\section{The 3j symbol with zero projections and the response of Rydberg dipole strengths}

\subsection{Closed form}

Let $l_1,l_2,l_3$ be non-negative integers with $|l_1-l_2|\le l_3\le l_1+l_2$, and put $J=l_1+l_2+l_3$. If this triangle condition fails, the 3j symbol is zero. We use Condon--Shortley phases and the definition
\begin{equation}
\begin{pmatrix} l_1&l_2&l_3\\ m_1&m_2&m_3\end{pmatrix}
=\frac{(-1)^{l_1-l_2-m_3}}{\sqrt{2l_3+1}}\,
\langle l_1m_1\,l_2m_2|l_3,-m_3\rangle .
\end{equation}
The symbol with $m_1=m_2=m_3=0$ is written $Z(l_1,l_2,l_3)$. For these projections Racah's formula reads
\begin{equation}\label{eq:racah}
Z=(-1)^{l_1-l_2}\sqrt{\Delta}\;l_1!\,l_2!\,l_3!\sum_t\frac{(-1)^t}{N_t},
\qquad
\Delta=\frac{(J-2l_1)!\,(J-2l_2)!\,(J-2l_3)!}{(J+1)!},
\end{equation}
with
\begin{equation}
N_t=t!\,(l_1+l_2-l_3-t)!\,(l_1-t)!\,(l_3-l_2+t)!\,(l_2-t)!\,(l_3-l_1+t)! .
\end{equation}
The sum runs over the integers $t$ for which no factorial has a negative argument.

The replacement $t\to l_1+l_2-l_3-t$ exchanges the first factorial of $N_t$ with the second, the third with the fourth, and the fifth with the sixth. It leaves $N_t$ unchanged and multiplies $(-1)^t$ by $(-1)^J$. The sum therefore equals $(-1)^J$ times itself, and $Z=0$ for odd $J$.

For $J=2g$ introduce the non-negative integers $p_i=g-l_i$. They satisfy $p_1+p_2+p_3=g$, $l_1=p_2+p_3$, $l_2=p_1+p_3$ and $l_3=p_1+p_2$. The shift $t=p_3+s$ turns $N_t$ into $\prod_i(p_i+s)!\,(p_i-s)!$. Dixon's identity, valid for non-negative integers $p_i$, gives the resulting sum:
\begin{equation}
\sum_s\frac{(-1)^s}{\prod_{i=1}^3(p_i+s)!\,(p_i-s)!}
=\frac{(p_1+p_2+p_3)!}{p_1!\,p_2!\,p_3!\,(p_2+p_3)!\,(p_1+p_3)!\,(p_1+p_2)!}.
\end{equation}
The last three factorials cancel $l_1!\,l_2!\,l_3!$ in Eq.~\eqref{eq:racah}. The exponent of the sign is $l_1-l_2+p_3=g-2p_1$, which has the parity of $g$. Hence, for $l_1+l_2+l_3=2g$,
\begin{equation}\label{eq:closed}
\begin{pmatrix} l_1&l_2&l_3\\ 0&0&0\end{pmatrix}
=(-1)^g\sqrt{\frac{(2g-2l_1)!\,(2g-2l_2)!\,(2g-2l_3)!}{(2g+1)!}}\;
\frac{g!}{(g-l_1)!\,(g-l_2)!\,(g-l_3)!}.
\end{equation}
This expression is symmetric in the three angular momenta.

\subsection{Dipole strengths in a model Rydberg atom}

We model a Rydberg state of Rb by one electron, with spin omitted, in the central potential of a fixed, singly charged core:
\begin{equation}
V(r)=-\frac{e^2}{4\pi\varepsilon_0 r}-\frac{\hbar^2\beta}{2m_{\mathrm e}r^2},
\qquad 0\le\beta<\tfrac14 .
\end{equation}
The number $\beta$ is an assumed parameter for an additional attraction by the core. All numerical results below belong to this model. The states are $r^{-1}u_{nl}(r)Y_{lm}(\theta,\phi)$, with real, normalized $u_{nl}$.

An axial multipole of rank $k$ has the angular dependence $P_k(\cos\theta)$. Gaunt's integral of three spherical harmonics gives
\begin{equation}\label{eq:gaunt}
\langle l'm'|P_k|lm\rangle=(-1)^{m'}\sqrt{(2l+1)(2l'+1)}
\begin{pmatrix} l'&k&l\\ -m'&0&m\end{pmatrix}Z(l,k,l').
\end{equation}
The squares of the $m$-dependent symbol, summed over $m$ and $m'$, give $1/(2k+1)$. We can therefore define an angular weight
\begin{equation}\label{eq:weight}
w_k(l\to l')=\frac{2k+1}{2l+1}\sum_{m,m'}|\langle l'm'|P_k|lm\rangle|^2=(2l'+1)\,Z(l,k,l')^2 .
\end{equation}
By the orthogonality of the 3j symbols these weights add up to 1 when summed over $l'$.

For $k=1$ the triangle condition and the even sum leave $l'=l\pm1$. With $l_>$ the larger of $l$ and $l'$, we have $g=l_>$, and the $p_i$ are $0$, $1$ and $l_>-1$ in some order. Equation~\eqref{eq:closed} yields
\begin{equation}\label{eq:dipole}
Z(l,1,l')=(-1)^{l_>}\sqrt{\frac{l_>}{4l_>^2-1}},
\qquad
w_+=\frac{l+1}{2l+1},\qquad w_-=\frac{l}{2l+1},
\end{equation}
where $w_\pm=w_1(l\to l\pm1)$.

Let the light be polarized along $z$, and let the initial sublevels have populations $f_m$ with $\sum_m f_m=1$. We omit the factor $e^2$ and define the strength of a line as the area
\begin{equation}\label{eq:line}
D=3\sum_{m,m'}f_m\,|\langle n'l'm'|z|nlm\rangle|^2 .
\end{equation}
For equal populations, $z=r\cos\theta$ gives $D=w_\pm R^2$ with $R=\int_0^\infty u_{n'l'}\,r\,u_{nl}\,dr$. At fixed $l'$ the bound and continuum radial functions form a complete set, so the sum of $R^2$ over them is $\langle r^2\rangle$ in the initial state. The total strengths of the upward channel $l\to l+1$ and the downward channel $l\to l-1$ are then
\begin{equation}\label{eq:channels}
S_\pm=w_\pm\langle r^2\rangle,\qquad \frac{S_+}{S_-}=\frac{l+1}{l}\quad(l\ge1).
\end{equation}

The radial equation is that of the Coulomb problem with $l(l+1)$ replaced by $\lambda(\lambda+1)=l(l+1)-\beta$. Its bound solutions, which behave as $r^{\lambda+1}$ at the origin, have energies $-E_{\mathrm h}/(2\nu^2)$, where $E_{\mathrm h}$ is the Hartree energy and
\begin{equation}\label{eq:defect}
\lambda=\sqrt{(l+\tfrac12)^2-\beta}-\tfrac12,\qquad \delta=l-\lambda,\qquad \nu=n-\delta .
\end{equation}
Thus $\delta$ is the quantum defect of the model. With $a_0$ the Bohr radius, Kramers' recursion for $j>-2\lambda-1$ is
\begin{equation}
\frac{j+1}{\nu^2}\langle r^j\rangle-(2j+1)a_0\langle r^{j-1}\rangle
+\frac j4\left[(2\lambda+1)^2-j^2\right]a_0^2\langle r^{j-2}\rangle=0 .
\end{equation}
Taking $j=0,1,2$ in turn gives $\langle r^{-1}\rangle=1/(\nu^2a_0)$, $\langle r\rangle=a_0[3\nu^2-\lambda(\lambda+1)]/2$ and
\begin{equation}\label{eq:r2}
\langle r^2\rangle=\frac{a_0^2\nu^2}{2}\left[5\nu^2+1-3\lambda(\lambda+1)\right].
\end{equation}

\subsection{Question}

The reference state has $n=30$, $l=3$, equal populations and the assumed value $\beta=0$. Equations~\eqref{eq:channels} and \eqref{eq:r2} give $\langle r^2\rangle=5626$~nm$^2$, $S_+=3215$~nm$^2$ and $S_-=2411$~nm$^2$. Predict the sign and size of the response of both channels to each of the following changes, made one at a time, and then calculate it.
\begin{enumerate}
\item[(a)] The orbital quantum number is raised by one.
\item[(b)] The principal quantum number is raised to 33.
\item[(c)] The core attraction is switched on, with the assumed value $\beta=0.2$.
\item[(d)] The atom is prepared in the sublevel $m=0$.
\item[(e)] The uniform field is replaced by an axial field gradient, which couples through $r^2P_2(\cos\theta)$. Where does the angular weight go?
\end{enumerate}

\subsection{Answers}

\paragraph{(a) Larger $l$.}
\emph{Reasoning.} The weights $w_\pm=\frac12\pm\frac{1}{2(2l+1)}$ move towards $\frac12$ as $l$ grows, so $w_+$ falls and $w_-$ rises. From Eq.~\eqref{eq:dipole},
\begin{equation}\label{eq:step}
\frac{w_+(l+1)}{w_+(l)}=1-\frac{1}{(l+1)(2l+3)},\qquad
\frac{w_-(l+1)}{w_-(l)}=1+\frac{1}{l(2l+3)} .
\end{equation}
These are changes of $-2.78\%$ and $+3.70\%$. The bracket in Eq.~\eqref{eq:r2}, whose leading term is $5n^2$, drops by $6(l+1)$. Both channels therefore share a radial change of about $-6(l+1)/(5n^2)=-0.53\%$, smaller in magnitude than either angular change. Adding the fractions, we predict $-3.31\%$ for $S_+$ and $+3.17\%$ for $S_-$.

\emph{Calculation.} For $l=4$, Eq.~\eqref{eq:r2} gives $\langle r^2\rangle=5596$~nm$^2$. Then $S_+=3109$~nm$^2$ and $S_-=2487$~nm$^2$, changes of $-3.30\%$ and $+3.15\%$.

In the downward channel the angular and radial factors compete. By Eqs.~\eqref{eq:r2} and \eqref{eq:step} their product exceeds 1 when
\begin{equation}
5n^2+1-3l(l+1)>6(l+1)^2(2l+1).
\end{equation}
For $l=3$ this requires $n>11.9$. Below that value both channels lose strength.

The principal quantum number $n$ is varied continuously in the figure, which shows the calculated and predicted changes of $S_\pm$ when $l$ is raised from 3 to 4 at $\beta=0$ and equal populations. At large $n$ the curves level off towards the purely angular changes of $-2.78\%$ and $+3.70\%$, and the predictions follow them closely. At small $n$ the radial contraction pulls both channels down, and the calculated change of $S_-$ passes through zero at $n=11.9$.

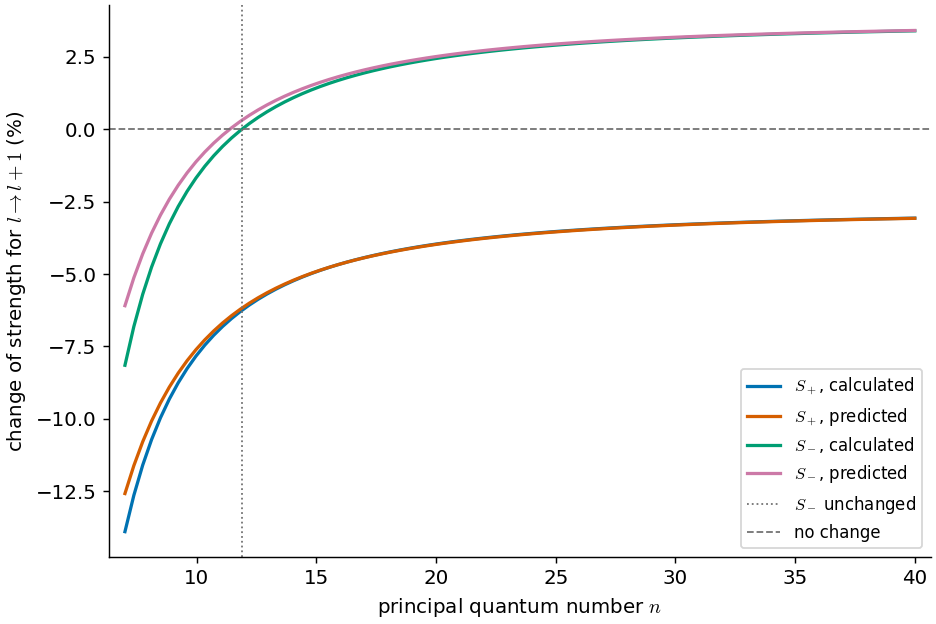

\paragraph{(b) Larger $n$.}
\emph{Reasoning.} The 3j symbol does not contain $n$, so both channels change by the same factor. The leading term of $\langle r^2\rangle$ grows as $n^4$, which predicts a gain of $46.4\%$. The negative term $1-3l(l+1)$ in Eq.~\eqref{eq:r2} reduces the bracket by a smaller fraction at the larger $n$, so the full gain should lie above this estimate.

\emph{Calculation.} At $n=33$ we find $\langle r^2\rangle=8249$~nm$^2$. Both strengths rise by $46.6\%$, and $S_+/S_-$ remains $4/3$.

\paragraph{(c) Core attraction.}
\emph{Reasoning.} The added potential is central, so the angular functions and the weights are unchanged. It lowers $\nu$ and contracts the state, so both channels must lose the same fraction. To first order in $\beta$, Eq.~\eqref{eq:defect} gives $\delta=\beta/(2l+1)$. With the leading dependence $\langle r^2\rangle\propto\nu^4$, the predicted fractional change is
\begin{equation}
-\frac{4\delta}{n}\approx-\frac{4\beta}{n(2l+1)}=-0.381\% .
\end{equation}

\emph{Calculation.} Equation~\eqref{eq:defect} gives $\delta=0.0287$ and $\nu=29.971$. Equation~\eqref{eq:r2} then gives $\langle r^2\rangle=5606$~nm$^2$, and both strengths change by $-0.370\%$. The final states acquire quantum defects too, but these drop out of $S_\pm$ because their radial functions remain complete. The ratio is again $4/3$.

\paragraph{(d) Preparation in $m=0$.}
\emph{Reasoning.} For large $l$ and fixed $0<\theta<\pi$, Laplace's asymptotic formula gives
\begin{equation}
Y_{l0}\simeq\frac{\cos\left[(l+\frac12)\theta-\frac{\pi}{4}\right]}{\pi\sqrt{\sin\theta}} .
\end{equation}
Multiplication by $\cos\theta$ turns this function into half the sum of its two neighbours with $l\pm1$. Each squared angular amplitude is then $\frac14$, and Eq.~\eqref{eq:line} assigns $\frac34\langle r^2\rangle$ to each channel. Both reference weights are below $\frac34$, so both channels should gain, the downward one more. The predicted changes $3/(4w_\pm)-1$ are $+31.25\%$ for $S_+$ and $+75.00\%$ for $S_-$, and the ratio should move close to 1.

\emph{Calculation.} For $m=m'=0$ both symbols in Eq.~\eqref{eq:gaunt} are given by the closed form. Since $(2l+1)(2l'+1)=4l_>^2-1$,
\begin{equation}
\langle l'0|\cos\theta|l0\rangle=\frac{l_>}{\sqrt{4l_>^2-1}},\qquad
S_\pm^{(0)}=\frac{3l_>^2}{4l_>^2-1}\,\langle r^2\rangle .
\end{equation}
Division by Eq.~\eqref{eq:channels} gives
\begin{equation}
\frac{S_+^{(0)}}{S_+}=\frac{3(l+1)}{2l+3},\qquad
\frac{S_-^{(0)}}{S_-}=\frac{3l}{2l-1}.
\end{equation}
The gains are $33.33\%$ and $80.00\%$. The radial integral cancels in such a quotient, so the same factors apply to every single line of the respective channel. The ratio of the channels becomes
\begin{equation}
\frac{S_+^{(0)}}{S_-^{(0)}}=\frac{(l+1)^2(2l-1)}{l^2(2l+3)}=1-\frac{1}{l^2(2l+3)},
\end{equation}
which is 0.988 for the reference state. For every $l\ge1$ the preparation reverses the order of the channels: the downward one is now the stronger.

\paragraph{(e) Quadrupole coupling.}
\emph{Reasoning.} For $k=2$ the values $l'=l\pm1$ satisfy the triangle condition in the reference state, but $l+2+l'$ is odd. Both channels therefore lose their whole weight, which must reappear at $l'=l$ and $l\pm2$. To estimate the shares, put $B(p)=(2p)!/(p!)^2$ and square Eq.~\eqref{eq:closed}:
\begin{equation}
w_k(l\to l')=\frac{2l'+1}{2g+1}\,\frac{B(g-k)}{B(g)}\,
B\!\left(\frac{k+l'-l}{2}\right)B\!\left(\frac{k-l'+l}{2}\right).
\end{equation}
As $l\to\infty$ at fixed $k$, the first fraction tends to 1. The second tends to $4^{-k}$, because $B(g-1)/B(g)=g/(4g-2)$. With $B(0)=1$, $B(1)=2$ and $B(2)=6$, the limiting weights for $l'=l+2,\,l,\,l-2$ are $\frac38,\frac14,\frac38$. At finite $l\ge2$ the second fraction exceeds $\frac1{16}$. For $l'=l+2$ the first fraction equals 1, so this weight lies above $\frac38$. For $l'=l-2$ the first fraction is $(2l-3)/(2l+1)$, and the product of the two is $l(l-1)/[4(4l^2-1)]<\frac1{16}$, so this weight lies below $\frac38$.

\emph{Calculation.} For $l\ge2$, Eqs.~\eqref{eq:closed} and \eqref{eq:weight} give
\begin{align}
w_2(l\to l+2)&=\frac{3(l+1)(l+2)}{2(2l+1)(2l+3)},\\
w_2(l\to l)&=\frac{l(l+1)}{(2l-1)(2l+3)},\\
w_2(l\to l-2)&=\frac{3l(l-1)}{2(2l-1)(2l+1)}.
\end{align}
At $l=3$ these are 0.476, 0.267 and 0.257. They add up to 1, and the two outer weights lie on the predicted sides of $\frac38$.

\paragraph{Comparison.}
The table collects the four dipole responses, with the changes in percent. The reference value of $S_+/S_-$ is 1.333.
\begin{center}
\begin{tabular}{lccccc}
\hline
 & \multicolumn{2}{c}{change of $S_+$} & \multicolumn{2}{c}{change of $S_-$} & \\
change & predicted & calculated & predicted & calculated & $S_+/S_-$\\
\hline
(a) $l\to l+1$ & $-3.31$ & $-3.30$ & $+3.17$ & $+3.15$ & 1.250\\
(b) $n=33$ & $+46.4$ & $+46.6$ & $+46.4$ & $+46.6$ & 1.333\\
(c) $\beta=0.2$ & $-0.381$ & $-0.370$ & $-0.381$ & $-0.370$ & 1.333\\
(d) $m=0$ & $+31.25$ & $+33.33$ & $+75.00$ & $+80.00$ & 0.988\\
\hline
\end{tabular}
\end{center}
Changes (b) and (c) act through $\langle r^2\rangle$ and scale both channels together. Changes (a) and (d) alter the 3j factors and shift the balance towards the downward channel.